Dear colleague,

When ethylene is twisted by 90° and one carbon is then pyramidalised, the two lowest singlet states can be brought to the same energy. The condition follows from a model with two electrons in two orbitals, and I derive it here in full. I then show that the degeneracy is a conical intersection, and work out one example.

1. Premises

The two active electrons occupy two real, orthonormal orbitals: a on the planar carbon and b on the pyramidalised one. All other electrons and the nuclei form a fixed core. The Hamiltonian is

H = h(1) + h(2) + g(1,2),

where h holds the kinetic energy and the field of the core, and g is the Coulomb repulsion. The constant core energy is dropped. I write h_ab = ⟨a|h|b⟩, and

(ij|kl) = ∫∫ i(1) j(1) g(1,2) k(2) l(2) dτ₁ dτ₂,

J_aa = (aa|aa), J_bb = (bb|bb), J_ab = (aa|bb), K_ab = (ab|ab).

K_ab is the Coulomb self-energy of the distribution ab, so K_ab > 0. Four combinations enter the result:

U = ½(J_aa + J_bb) − J_ab
2δ = E(aa) − E(bb), with E(aa) = 2h_aa + J_aa and E(bb) = 2h_bb + J_bb
t = h_ab + (aa|ab), with the premise (aa|ab) = (bb|ab)
K_cd = U/2

K_cd is itself an exchange integral. For the delocalised orbitals c = (a + b)/√2 and d = (a − b)/√2 the product is cd = (a² − b²)/2, and hence

(cd|cd) = ¼(J_aa + J_bb − 2J_ab) = U/2 = K_cd.

I assume U > 2K_ab, which is the same as K_cd > K_ab, and choose the labels so that δ ≥ 0. The pair configuration on the pyramidalised carbon, bb, is then not above aa.

2. The singlet Hamiltonian

Two electrons in two orbitals give three singlet configurations. Their spatial parts are

|aa⟩ = a(1)a(2)
|bb⟩ = b(1)b(2)
|S⟩ = [a(1)b(2) + b(1)a(2)]/√2

The first two are ionic and the third is covalent. The matrix elements follow from orthonormality.

For |S⟩, the two direct terms each give h_aa + h_bb + J_ab, with weight ½. In the cross terms the one-electron part contains the overlap ⟨a|b⟩ = 0, so the repulsion K_ab remains:

E(S) = h_aa + h_bb + J_ab + K_ab.

Between |aa⟩ and |bb⟩ the one-electron part vanishes for the same reason, and

⟨aa|H|bb⟩ = (ab|ab) = K_ab.

Between |aa⟩ and |S⟩ the two terms of |S⟩ contribute equally:

⟨aa|H|S⟩ = (2/√2)[h_ab + (aa|ab)] = t√2.

In the same way ⟨bb|H|S⟩ = √2[h_ab + (bb|ab)] = t√2.

As the zero of energy I take the mean of the ionic configurations,

Ē = ½[E(aa) + E(bb)] = h_aa + h_bb + ½(J_aa + J_bb).

Then E(S) − Ē = J_ab + K_ab − ½(J_aa + J_bb) = −(U − K_ab). In the order S, aa, bb the matrix is

| −(U − K_ab)   t√2    t√2  |
|    t√2         δ     K_ab |
|    t√2        K_ab   −δ   |      (1)

The triplet has the spatial part [a(1)b(2) − b(1)a(2)]/√2. The cross terms change sign, so its energy is −(U + K_ab). It lies 2K_ab below |S⟩, and S₀ and S₁ below count singlets.

3. Why t can vanish while δ grows

At a twist of 90°, the plane of the planar CH₂ group contains the C–C axis and bisects the H–C–H angle of the other group. It is a mirror plane. Pyramidalisation that moves the two hydrogens of the other group symmetrically preserves it.

Orbital a is perpendicular to this plane and changes sign on reflection. Orbital b lies in the plane and does not. Since H is unchanged by the reflection, h_ab, (aa|ab) and (bb|ab) are all zero, and so t = 0. K_ab contains the odd product ab twice, and symmetry does not remove it. No symmetry operation of the pyramidalised molecule exchanges a and b, so δ is free to differ from zero.

4. The crossing

With t = 0, |S⟩ is an eigenstate of (1) with energy −(U − K_ab). The ionic block has zero trace and determinant −(δ² + K_ab²), so its eigenvalues are ±R, with

R = √(δ² + K_ab²).

The lower ionic state meets the covalent state when −R = −(U − K_ab), or

√(δ² + K_ab²) = U − K_ab.

Both sides are positive, because U > 2K_ab and K_ab > 0. Squaring therefore introduces no false root:

δ² = (U − K_ab)² − K_ab² = U² − 2UK_ab.

The non-negative solution is

δ₀ = √[U(U − 2K_ab)] = 2√[K_cd(K_cd − K_ab)].      (2)

This is the condition for a critically heterosymmetric biradicaloid. The second form follows on inserting U = 2K_cd.

R increases with δ for δ > 0, so this is the single crossing on that side. Below δ₀ we have R < U − K_ab, and the covalent singlet is S₀. Above δ₀ the lower ionic singlet is S₀. The upper ionic state lies at +R, which at the crossing is 2(U − K_ab) above the degenerate pair. The two states that cross are therefore S₀ and S₁.

5. The degeneracy is conical

A crossing is conical if the degeneracy is lifted in first order along every direction in a plane of two parameters. Here these are t and x = δ − δ₀.

Define an angle φ by δ = R cos 2φ and K_ab = R sin 2φ, with 0 < φ ≤ π/4. The lower ionic state is

|L⟩ = −sin φ |aa⟩ + cos φ |bb⟩.

To verify this, apply the ionic block to |L⟩. The first component is

R(−cos 2φ sin φ + sin 2φ cos φ) = R sin φ,

and the second is

−R(sin 2φ sin φ + cos 2φ cos φ) = −R cos φ.

Together they are −R times |L⟩, as required.

The coupling between |S⟩ and |L⟩ is

W = t√2 (cos φ − sin φ),

and its square is

W² = 2t²(1 − sin 2φ) = 2t²(1 − K_ab/R).

At the crossing R = U − K_ab, which gives

W² = 2t²(U − 2K_ab)/(U − K_ab).      (3)

This is non-zero for t ≠ 0 because U > 2K_ab.

The diagonal energies of the pair separate as δ moves away from δ₀. Since dR/dδ = δ/R,

E(S) − E(L) = R − (U − K_ab) = [δ₀/(U − K_ab)] x + terms of order x².

The upper ionic state couples to |S⟩ in proportion to t and is separated from it by a finite energy. It therefore shifts the pair in order t², which does not enter the first-order result. The remaining two-state problem has the gap √{[E(S) − E(L)]² + 4W²}. To first order in x and t,

E(S₁) − E(S₀) = √{ [δ₀/(U − K_ab)]² x² + 8t²(U − 2K_ab)/(U − K_ab) }.      (4)

Both coefficients under the root are positive. The gap vanishes at x = t = 0 and opens linearly in every direction of the (t, δ) plane. The two surfaces form a double cone, whose axes of distortion are t and δ − δ₀.

6. From δ to an angle of pyramidalisation

To connect δ with a geometry I use a hybrid-orbital model. At the pyramidalised carbon the three bonds are arranged with threefold symmetry, each bent by an angle θ out of the plane perpendicular to the axis of b. Three equivalent bond hybrids point along them, and b is the fourth orthonormal hybrid, with s fraction f.

The s orbital is shared among the four hybrids, so each bond hybrid has s fraction (1 − f)/3 and p fraction (2 + f)/3. The p orbital along the axis of b is also fully shared:

3 · [(2 + f)/3] sin²θ + (1 − f) = 1.

This gives (2 + f) sin²θ = f, and therefore

f = 2 tan²θ.

Let a be a pure p orbital of energy ε_p, and let h have no matrix element between s and p on the same carbon. Then h_aa = ε_p and h_bb = (1 − f)ε_p + f ε_s. With J_aa = J_bb, and D = ε_p − ε_s,

δ = h_aa − h_bb = fD = 2 tan²θ · D.      (5)

Combining (2) and (5), the intersection lies at

tan θ₀ = √[½δ₀/D].      (6)

For the twist, let τ be the departure from 90°. Reflection in the mirror plane turns τ into −τ and changes the sign of a, so t is odd in τ. I take t = t₀ sin τ. Since δ has a non-zero slope in θ at θ₀ > 0, and t has a non-zero slope in τ at τ = 0, the cone in (t, δ) is also a cone in (τ, θ).

7. Numerical illustration: twisted and pyramidalised ethylene

All energy parameters here are assumed, and the results belong to the model. I take U = 3 eV, K_ab = 0.1 eV, D = 9 eV and t₀ = 3 eV, all held constant as the geometry changes.

At 90° twist with both carbons planar, δ = 0 and R = K_ab. The covalent singlet is then S₀, and the gap to the lower ionic singlet is U − 2K_ab = 2.80 eV.

Equation (2) gives the critical value

δ₀ = 2.90 eV,

so the two pair configurations must differ in energy by 2δ₀ = 5.80 eV. By (5), the hybrid b then has an s fraction of 0.322, and by (6) the pyramidalisation angle is

θ₀ = 21.9°.

At this point the weight of |bb⟩ in the lower ionic state is cos²φ = ½[1 + δ₀/(U − K_ab)] = 0.9997. The electron pair of that state is located mainly on the pyramidalised carbon.

The covalent singlet lies below the lower ionic singlet at angles smaller than θ₀, and above it at larger angles. The two energies are plotted against θ at perpendicular twist, relative to the ionic mean Ē at each geometry, with U = 3 eV, K_ab = 0.1 eV and D = 9 eV held fixed. On this scale the covalent energy is constant, and the falling ionic curve crosses it at θ₀ = 21.9°.

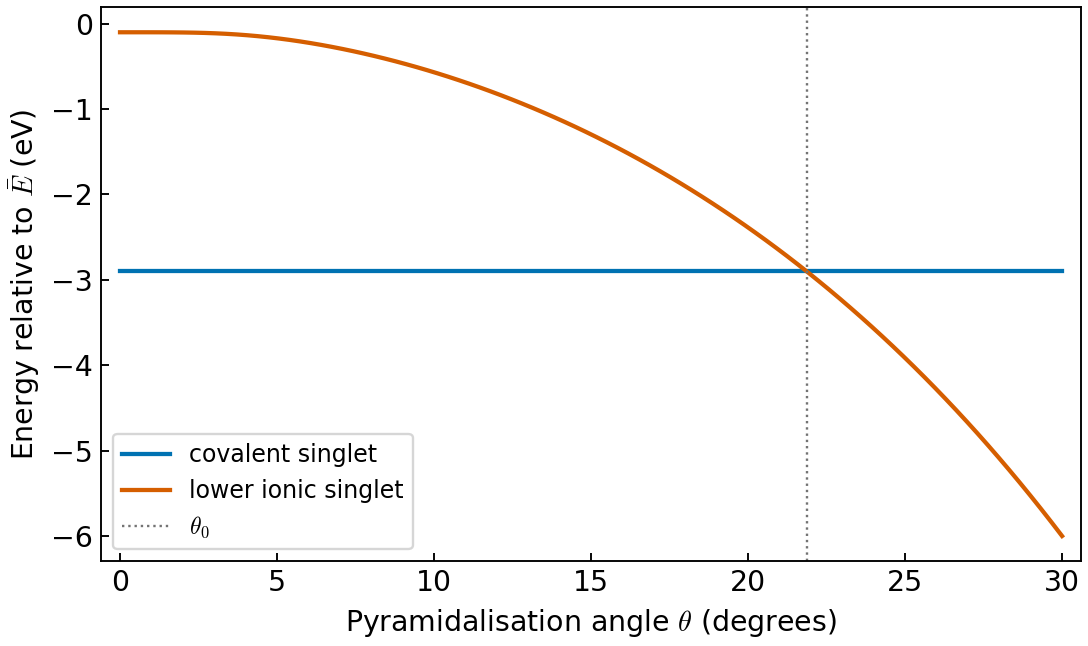

Two small distortions show the cone opening:

(i) Keep θ = θ₀ and change the twist by τ = 2°. Then t = 0.105 eV, and (4) gives a gap of 0.291 eV. Direct diagonalisation of (1) gives 0.291 eV.

(ii) Keep the twist at 90° and reduce θ by 2° from θ₀. Then δ = 2.35 eV, and the gap U − K_ab − √(δ² + K_ab²) is 0.548 eV, with the covalent singlet as S₀.

In this model, then, the geometry to aim for is a twist of 90° with one carbon pyramidalised by 21.9°, where S₀ and S₁ meet.